# Channel cracking of GaP cooled on Si(001)

## Problem

A GaP layer on a much thicker Si(001) substrate is cooled from $T_g$ = 800 °C to 25 °C. I want (a) the final film stress, (b) the critical thickness for channel cracking, and (c) the temperature at which channelling becomes possible in a layer 5 µm thick.

I take the compiled GaP stiffnesses $C_{11}$ = 140 GPa and $C_{12}$ = 62 GPa (Råsander 2015). My results belong to the following model:

- The film is stress-free at $T_g$ and strains elastically on cooling. Tension is positive.
- Its expansion coefficient exceeds the substrate's by an assumed constant $\Delta\alpha$ = 2 ppm/K.
- Film and substrate form one isotropic elastic half-space, with the above stiffnesses at every temperature.
- An isolated straight crack, normal to the surface and much longer than the film thickness $h$, already exists. It reaches down to the interface, which stays bonded.
- Each crack face costs an assumed surface energy $\gamma$ = 1.5 J/m², with no other dissipation.

## Solution

**(a) Stress.** The thick substrate imposes the biaxial strain $\varepsilon=\Delta\alpha\,(T_g-T)$, which reaches 0.155 % after cooling by 775 K. The free surface requires $\sigma_{zz}=0$, so $\varepsilon_{zz}=-2C_{12}\varepsilon/C_{11}$ and

$$\sigma=M\varepsilon,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

With $M$ = 147.1 GPa, I get $\sigma$ = **228 MPa**.

**(b) Critical thickness.** Far behind its front, the channel is a plane-strain edge crack. In terms of Young's modulus $E$ and Poisson's ratio $\nu=C_{12}/(C_{11}+C_{12})$, the plane-strain modulus is

$$E'=\frac{E}{1-\nu^2}=\frac{C_{11}^2-C_{12}^2}{C_{11}}=112.5\ \mathrm{GPa}.$$

Cutting to a depth $a\le h$ removes a uniform traction $\sigma$ from the faces. For this loading of a half-space, the known Wiener–Hopf solution gives the stress intensity factor $K=Y\sigma\sqrt{\pi a}$, with

$$Y=\exp\left[-\frac1\pi\int_0^\infty\ln\left(1-\frac{t^2}{\sinh^2(\pi t/2)}\right)\frac{dt}{1+t^2}\right]=1.1215.$$

By Irwin's relation, the energy release rate for deepening the crack is

$$G_e(a)=\frac{K^2}{E'}=\frac{\pi Y^2\sigma^2a}{E'}.$$

Advancing the channel steadily by $dL$ replaces an uncracked slice far ahead with a fully cracked slice far behind. This releases the energy $dL\int_0^hG_e\,da$ over the new crack area $h\,dL$, so the channelling release rate is the depth average

$$G=\frac1h\int_0^hG_e\,da=Z\frac{\sigma^2h}{E'},\qquad Z=\frac{\pi Y^2}{2}=1.976.$$

The two new faces cost $2\gamma h\,dL$. The channel can therefore advance when $G\ge2\gamma$, that is, when $h$ is at least

$$h_c=\frac{2\gamma E'}{Z\sigma^2}=1.01\,\frac{\gamma E'}{\sigma^2}.$$

Using 1 J/m² = 1 Pa m, I find

$$h_c=\frac{2\,(1.5\ \mathrm{Pa\,m})(112.5\ \mathrm{GPa})}{1.976\,(228\ \mathrm{MPa})^2}=3.29\ \mu\mathrm{m}.$$

**(c) Onset temperature.** The 5 µm layer ends with $G$ = 4.56 J/m², above $2\gamma$ = 3.0 J/m². Since $G\propto h\,(T_g-T)^2$, it reaches the threshold at a temperature $T_c$ given by

$$T_g-T_c=(775\ \mathrm{K})\sqrt{\frac{3.29\ \mu\mathrm{m}}{5\ \mu\mathrm{m}}}=628\ \mathrm{K}.$$

Channelling is thus possible below **172 °C**.

Comparing $G$ with the threshold $2\gamma$ = 3.0 J/m² during cooling, the plot shows three thicknesses at fixed $\Delta\alpha$ = 2 ppm/K, with $G$ rising quadratically from zero as $T$ falls from 800 °C. The 5 µm layer crosses the threshold at $T_c$, a layer of thickness $h_c$ = 3.29 µm just reaches it at 25 °C, and one half as thick stays below it throughout.

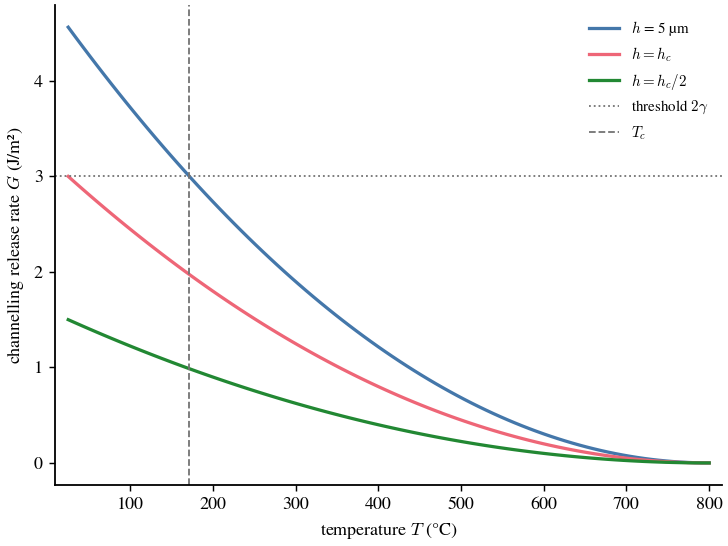

At the bottom edge of the channel, $G_e(h)=2G$. My premise that the crack stops at the interface therefore requires a substrate fracture energy above $2G$: this bound is $4\gamma$ at threshold and 9.12 J/m² for the fully cooled 5 µm layer.